\section*{Threshold stress for void nucleation at a weakly bonded Co/dielectric interface}

\subsection*{Problem}

I consider a model cobalt line at $T=600\,\mathrm{K}$. Electromigration holds its cathode end under a hydrostatic stress $\sigma$, counted positive in tension. I take this stress as uniform and constant in time over a flat patch of Co/dielectric interface of area $A=10^{4}\,\mathrm{nm^2}$. I assume four model parameters, and all numerical results belong to this model:
\begin{itemize}
\item surface energy of the metal, $\gamma=2.0\,\mathrm{J\,m^{-2}}$;
\item work of adhesion of the weak interface, $W=0.2\,\mathrm{J\,m^{-2}}$;
\item density of nucleation sites on the interface, $n_s=10\,\mathrm{nm^{-2}}$;
\item attempt rate per site, $\nu=10^{13}\,\mathrm{s^{-1}}$.
\end{itemize}
I want to find:
\begin{enumerate}
\item[(a)] the nucleation barrier as a function of $\sigma$, and the factor $f$ by which the interface reduces it;
\item[(b)] the threshold stress for one expected nucleation event in $t_1=10^{6}\,\mathrm{s}$, and the size of the critical void at that stress;
\item[(c)] the threshold for $t_2=10^{9}\,\mathrm{s}$, and the stresses at which the probability of nucleation within $t_1$ is $P_1=0.01$ and $P_2=0.99$;
\item[(d)] the smallest work of adhesion that keeps this probability at or below $P_1$ under a stress $\sigma_{\mathrm{op}}=2.0\,\mathrm{GPa}$.
\end{enumerate}

\subsection*{Premises}

I treat the metal as a continuum with isotropic surface and interface energies that do not depend on void size or stress. The void is a spherical cap that lies in the metal and has its base on a flat, rigid dielectric. The atoms removed from the void are deposited at sinks held at the stress $\sigma>0$, so opening a volume $V$ lowers the free energy by $\sigma V$. The free energy of the model consists of this work term and the surface terms, with no elastic relaxation term.

The $N=n_sA$ sites act independently. Each nucleates voids as a Poisson process of rate $\nu\exp(-\Delta G^*/k_BT)$, where $\Delta G^*$ is the barrier and $k_B$ is the Boltzmann constant. The attempt rate $\nu$ stands for the whole kinetic prefactor and is independent of stress, time and adhesion.

\subsection*{Solution}

\paragraph{(a) The barrier.}
A cap of height $h$ and base radius $a$ has curved area $\pi(a^2+h^2)$, base area $\pi a^2$ and volume
\begin{equation}
V=\frac{\pi h}{6}\,(3a^2+h^2).
\label{eq:volume}
\end{equation}
The curved area is new metal surface and costs $\gamma$ per unit area. On the base, interface of energy $\gamma_i$ is replaced by bare dielectric of energy $\gamma_d$. With the definition $W=\gamma+\gamma_d-\gamma_i$, the base costs $\gamma_d-\gamma_i=W-\gamma$ per unit area. The free energy of formation is then
\begin{equation}
\Delta G=\pi\gamma(a^2+h^2)+\pi(W-\gamma)a^2-\sigma V
=\pi Wa^2+\pi\gamma h^2-\sigma V.
\label{eq:free}
\end{equation}

A growing void passes through every intermediate volume, so I find the lowest barrier by minimising over the shape at fixed $V$ and then maximising over the size. Equation~\eqref{eq:volume} gives $a^2=\frac{2}{\pi h}V-\frac{1}{3}h^2$, and therefore
\begin{equation}
\Delta G=\frac{2}{h}WV+\frac{\pi}{3}(3\gamma-W)h^2-\sigma V.
\label{eq:fixed}
\end{equation}
For $0<W<2\gamma$ this is convex in $h$. Setting its derivative with respect to $h$ to zero at fixed $V$ gives the minimum, at which
\begin{equation}
V=\frac{\pi(3\gamma-W)}{3W}\,h^3,
\qquad
a^2=\frac{2\gamma-W}{W}\,h^2.
\label{eq:shape}
\end{equation}
The same condition on $W$ makes $a^2$ positive. Along this family of best shapes, Eq.~\eqref{eq:fixed} becomes
\begin{equation}
\Delta G(h)=\pi(3\gamma-W)\left(h^2-\frac{\sigma h^3}{3W}\right).
\label{eq:path}
\end{equation}
Its derivative is proportional to $2h-\sigma h^2/W$, which changes from positive to negative at
\begin{equation}
h^*=\frac{2}{\sigma}W.
\label{eq:height}
\end{equation}
Inserting $h^*$ into Eq.~\eqref{eq:path}, I obtain the barrier
\begin{equation}
\Delta G^*=\frac{4\pi W^2(3\gamma-W)}{3\sigma^2}
=\frac{16\pi\gamma^3 f}{3\sigma^2},
\qquad
f=\frac{w^2(3-w)}{4},
\qquad
w=\frac{W}{\gamma}.
\label{eq:barrier}
\end{equation}
Since $df/dw=3w(2-w)/4$, the factor $f$ rises monotonically from 0 at $w=0$ to 1 at $w=2$. In the latter limit $a$ vanishes and the cap closes into a full sphere, so $f$ is the ratio of the interface barrier to that of a spherical void in the bulk. For my interface,
\begin{equation}
w=\frac{0.2\,\mathrm{J\,m^{-2}}}{2.0\,\mathrm{J\,m^{-2}}}=0.100,
\qquad
f=0.00725.
\end{equation}

\paragraph{(b) The threshold.}
At constant stress the expected number of events on the patch in a time $t$ is
\begin{equation}
n=N\nu t\,\exp\left(-\frac{\Delta G^*}{k_BT}\right).
\label{eq:count}
\end{equation}
I define the threshold by $n=1$. Taking the logarithm gives $\Delta G^*=k_BT\Lambda$ with $\Lambda=\ln(N\nu t)$. The barrier is positive, so a solution requires $N\nu t>1$. Solving Eq.~\eqref{eq:barrier} for the stress, I find
\begin{equation}
\boxed{\;\sigma_{\mathrm{th}}=\sqrt{\frac{16\pi\gamma^3 f}{3k_BT\,\ln(N\nu t)}}\;}
\label{eq:threshold}
\end{equation}
under the stated premises, for $0<W<2\gamma$ and $N\nu t>1$.

The patch has $N=(10\,\mathrm{nm^{-2}})(10^{4}\,\mathrm{nm^2})=1.00 \times 10^{5}$ sites, and the number of attempts in $t_1$ is
\begin{equation}
N\nu t_1=(1.00 \times 10^{5})(10^{13}\,\mathrm{s^{-1}})(10^{6}\,\mathrm{s})=1.00 \times 10^{24},
\qquad
\Lambda_1=\ln(N\nu t_1)=55.3.
\end{equation}
With $k_BT=8.28 \times 10^{-21}\,\mathrm{J}$, Eq.~\eqref{eq:threshold} gives
\begin{equation}
\sigma_{\mathrm{th}}^2
=\frac{16\pi\,(2.0\,\mathrm{J\,m^{-2}})^3\,(0.00725)}{3\,(8.28 \times 10^{-21}\,\mathrm{J})\,(55.3)}
=2.12 \times 10^{18}\,\mathrm{Pa^{2}}.
\end{equation}
The threshold is therefore
\begin{equation}
\sigma_{\mathrm{th}}(t_1)=1.46\,\mathrm{GPa}.
\end{equation}
At this stress the barrier is $\Delta G^*=k_BT\Lambda_1=2.86\,\mathrm{eV}$. Equations~\eqref{eq:height} and~\eqref{eq:shape} give the critical void a height $h^*=0.275\,\mathrm{nm}$, a base radius $a^*=1.20\,\mathrm{nm}$ and a volume $V^*=0.628\,\mathrm{nm^3}$.

\paragraph{(c) Dependence on time and probability.}
The time enters Eq.~\eqref{eq:threshold} through $\Lambda$, so
\begin{equation}
\frac{\partial\ln\sigma_{\mathrm{th}}}{\partial\ln t}=-\frac{1}{2\Lambda},
\end{equation}
which equals $-0.00905$ at $t_1$. The logarithmic derivatives with respect to $N$ and $\nu$ are the same, because the three quantities appear as a product. For the longer time I have $\Lambda_2=\ln(N\nu t_2)=62.2$, and
\begin{equation}
\sigma_{\mathrm{th}}(t_2)=\sigma_{\mathrm{th}}(t_1)\sqrt{\frac{\Lambda_1}{\Lambda_2}}
=1.37\,\mathrm{GPa}.
\end{equation}
Lengthening the time by a factor of $1000$ thus lowers the threshold by $5.7\,\%$.

For Poisson statistics the probability of at least one event is $P=1-e^{-n}$, which is $0.632$ at the threshold. A prescribed $P$ corresponds to $n_P=-\ln(1-P)$. Equation~\eqref{eq:count} at $t=t_1$ then requires $\Delta G^*=k_BT(\Lambda_1-\ln n_P)$, and since the barrier varies as $\sigma^{-2}$,
\begin{equation}
\sigma_P=\sigma_{\mathrm{th}}(t_1)\sqrt{\frac{\Lambda_1}{\Lambda_1-\ln n_P}}.
\label{eq:prob}
\end{equation}
For $P_1$ I have $\ln n_{P_1}=-4.60$, and Eq.~\eqref{eq:prob} gives $1.40\,\mathrm{GPa}$. For $P_2$ I have $\ln n_{P_2}=1.53$, and it gives $1.48\,\mathrm{GPa}$. The probability therefore climbs from $0.01$ to $0.99$ within a stress interval of $5.3\,\%$ of the threshold. This steepness follows from Eqs.~\eqref{eq:barrier} and~\eqref{eq:count}: $\partial\ln n/\partial\ln\sigma=2\Delta G^*/k_BT$, which is $2\Lambda_1=111$ at the threshold.

\paragraph{(d) The required adhesion.}
The stress $\sigma_{\mathrm{op}}$ exceeds $\sigma_{P_1}$, so the interface with $W=0.2\,\mathrm{J\,m^{-2}}$ does not meet the requirement. The condition $P\le P_1$ means $\Delta G^*\ge k_BT(\Lambda_1-\ln n_{P_1})$, which by Eq.~\eqref{eq:barrier} is $f\ge f_{\min}$ with
\begin{equation}
\begin{split}
f_{\min}&=\frac{3\sigma_{\mathrm{op}}^2\,k_BT\,(\Lambda_1-\ln n_{P_1})}{16\pi\gamma^3}\\
&=\frac{3\,(2.00 \times 10^{9}\,\mathrm{J\,m^{-3}})^2\,(8.28 \times 10^{-21}\,\mathrm{J})\,(59.9)}{16\pi\,(2.0\,\mathrm{J\,m^{-2}})^3}
=0.0148.
\end{split}
\end{equation}
To invert $f(w)$ I put $w=1-2\sin\psi$, where $|\psi|<\pi/6$ covers $0<w<2$. The identity $\sin3\psi=3\sin\psi-4\sin^3\psi$ turns $f$ into $(1-\sin3\psi)/2$. Because $|3\psi|<\pi/2$, the principal branch of the arcsine applies, and because $f$ increases with $w$, the smallest admissible work of adhesion is
\begin{equation}
W_{\min}=\gamma\left[1-2\sin\left(\frac{1}{3}\arcsin(1-2f_{\min})\right)\right]
=0.288\,\mathrm{J\,m^{-2}}.
\end{equation}
The work of adhesion of the model interface must rise by at least a factor of $1.44$ to keep the nucleation probability within $t_1$ at or below $0.01$ at $2.0\,\mathrm{GPa}$ and $600\,\mathrm{K}$.

To compare the effect of a longer time with that of a stronger adhesion, I plot the probability $P=1-e^{-n}$ against the stress, with $T=600\,\mathrm{K}$ and with $\gamma$, $N$ and $\nu$ held fixed. For $W=0.2\,\mathrm{J\,m^{-2}}$ the probability rises almost as a step, and lengthening the time from $t_1$ to $t_2$ moves the threshold only from $1.46$ to $1.37\,\mathrm{GPa}$. Raising the work of adhesion to $W_{\min}=0.288\,\mathrm{J\,m^{-2}}$ shifts the curve for $t_1$ much farther and in the opposite direction, so that it has reached only $P_1=0.01$ at $\sigma_{\mathrm{op}}$.

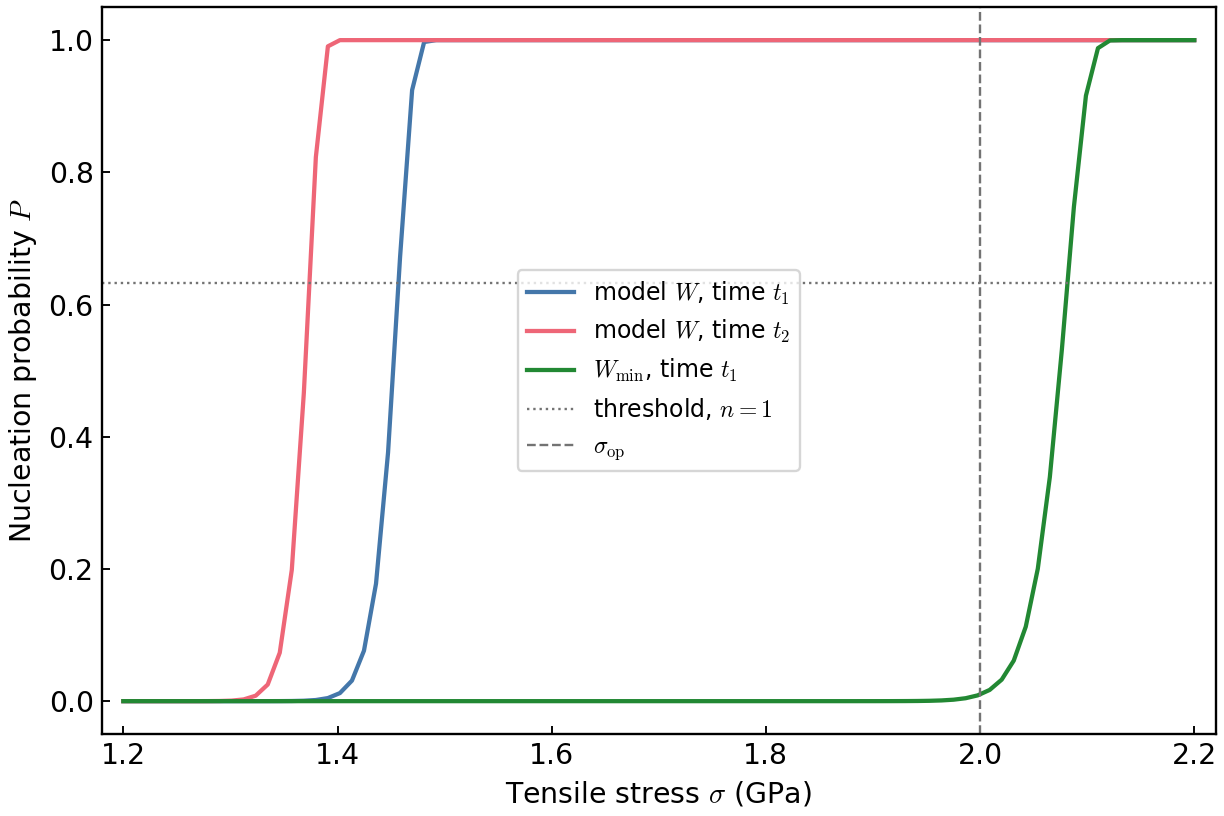

